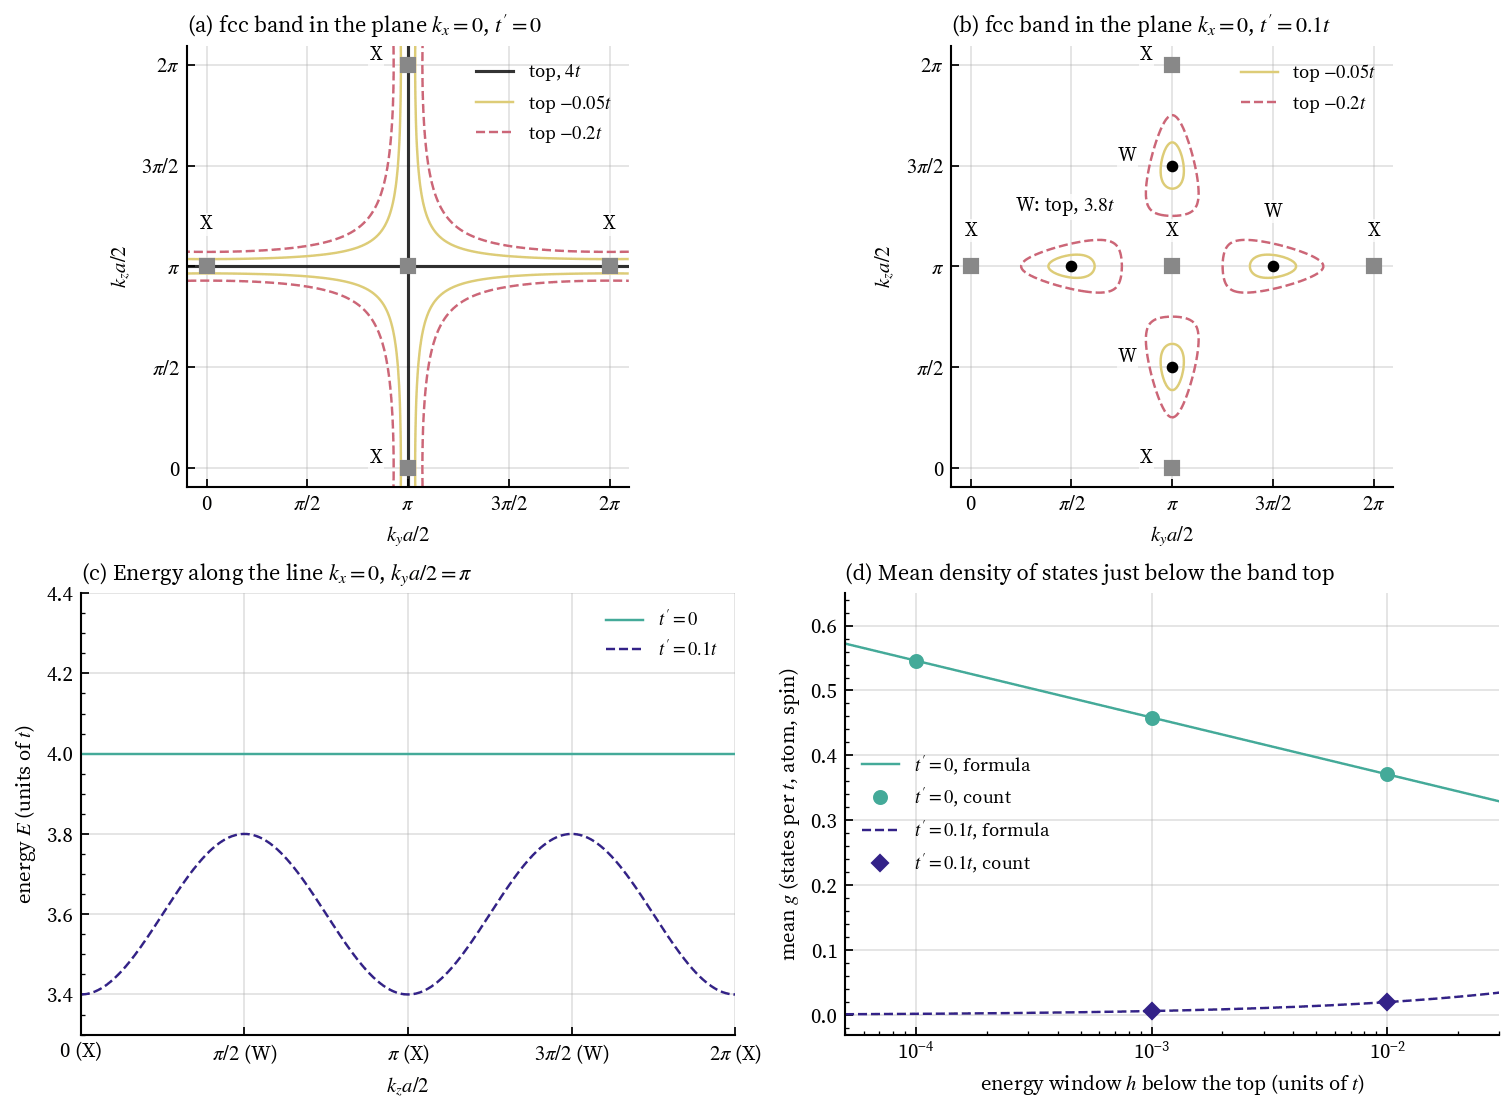

The band belongs to a model fcc crystal of cube edge $a$, with one s orbital per atom. Electrons hop to first neighbours with element $-t$ and to second neighbours with $-t'$, where $t>0$.

**1. In panel (a) the band top is not a point but a set of black lines. Why can $k_z$ change along the vertical one without changing the energy?**

On that line $k_x=0$ and $k_ya/2=\pi$. A step of $a/2$ along $x$ leaves the sign of the wave alone; a step of $a/2$ along $y$ reverses it. Now take an atom and its four first neighbours in the layer above. Two are reached by a sideways step along $x$, two by one along $y$, so their contributions cancel. The same happens in the layer below.

Hopping between layers therefore drops out, and with it any dependence on $k_z$. Only the four neighbours in the atom's own layer remain. Each has the opposite sign, and together they give $E=-t\times(-4)=4t$.

**2. Panel (c) follows the same line. Why does $t'$ make it wavy, and why do the crests sit at W?**

Count the crests of the dashed curve: the pattern repeats whenever $k_za/2$ grows by $\pi$, that is, whenever $k_za$ grows by $2\pi$. This is the mark of a hop through a full distance $a$ along $z$. Second neighbours lie directly above and below the atom, and no partner cancels them. They add $-2t'\cos k_za$, while the four second neighbours in the layer add a constant $-4t'$:

$$E=4t-4t'-2t'\cos k_za .$$

You can check both parts on the curve. Its midline lies $4t'$ below the flat line, and its height from trough to crest is also $4t'$. At W the cosine is $-1$, so for positive $t'$ the energy is highest there.

**3. In panel (d), $g$ is the density of states averaged over a window $h$ below the top. Why does it keep growing for $t'=0$ as the window shrinks?**

A line of maxima alone would not do it. Away from a line the energy falls quadratically in two directions, so the states within $h$ of the top fill a tube whose cross-section is proportional to $h$. Dividing by $h$ leaves a constant.

The growth comes from the crossings at X. Step off one line close to X, moving parallel to the other line: the energy falls only slowly, because that other line is itself flat. At a small distance $w$ from X, the tube's cross-section therefore swells as $h/w$. Adding up along the line gives $\int dw/w$, a logarithm, cut off where the tubes merge.

Panel (a) shows this cutoff. Around the central X, compare how far the rounded corners of the dashed and yellow contours lie from the centre. The depth differs by a factor of 4, the distance by only about $\sqrt2=4^{1/4}$. So the cutoff shrinks as $h^{1/4}$, and every tenfold cut in $h$ adds the same amount to the logarithm. Hence the equal steps between the teal circles. The mean density has no upper limit as $h\to0$, yet the number of states, $h$ times that mean, still goes to zero.

**4. Why does the density vanish at the top for $t'=0.1t$, and would a tiny $t'$ spare the divergence?**

In panel (b) the contours have closed around separate W points. Energy now falls quadratically in all three directions, so close to the top each pocket has a volume proportional to $h^{3/2}$. Dividing by $h$ gives a mean density proportional to $\sqrt h$. The diamonds agree: a tenfold wider window raises the mean by about $\sqrt{10}\approx3.2$.

A tiny $t'$ only postpones this fate. The scale to compare with $h$ is the ripple height $4t'$ from question 2. For $t'=10^{-4}t$ it is $4\times10^{-4}t$. A window of $10^{-2}t$ would hardly notice the ripple, and its mean would lie near the teal line. Windows far below $4\times10^{-4}t$ would resolve the separate maxima, and the mean would fall towards zero.

The divergence thus rests on an exact cancellation between first neighbours, with nothing else present. Orbital overlap, longer hops and other orbitals, all left out here, can also shift or split such features.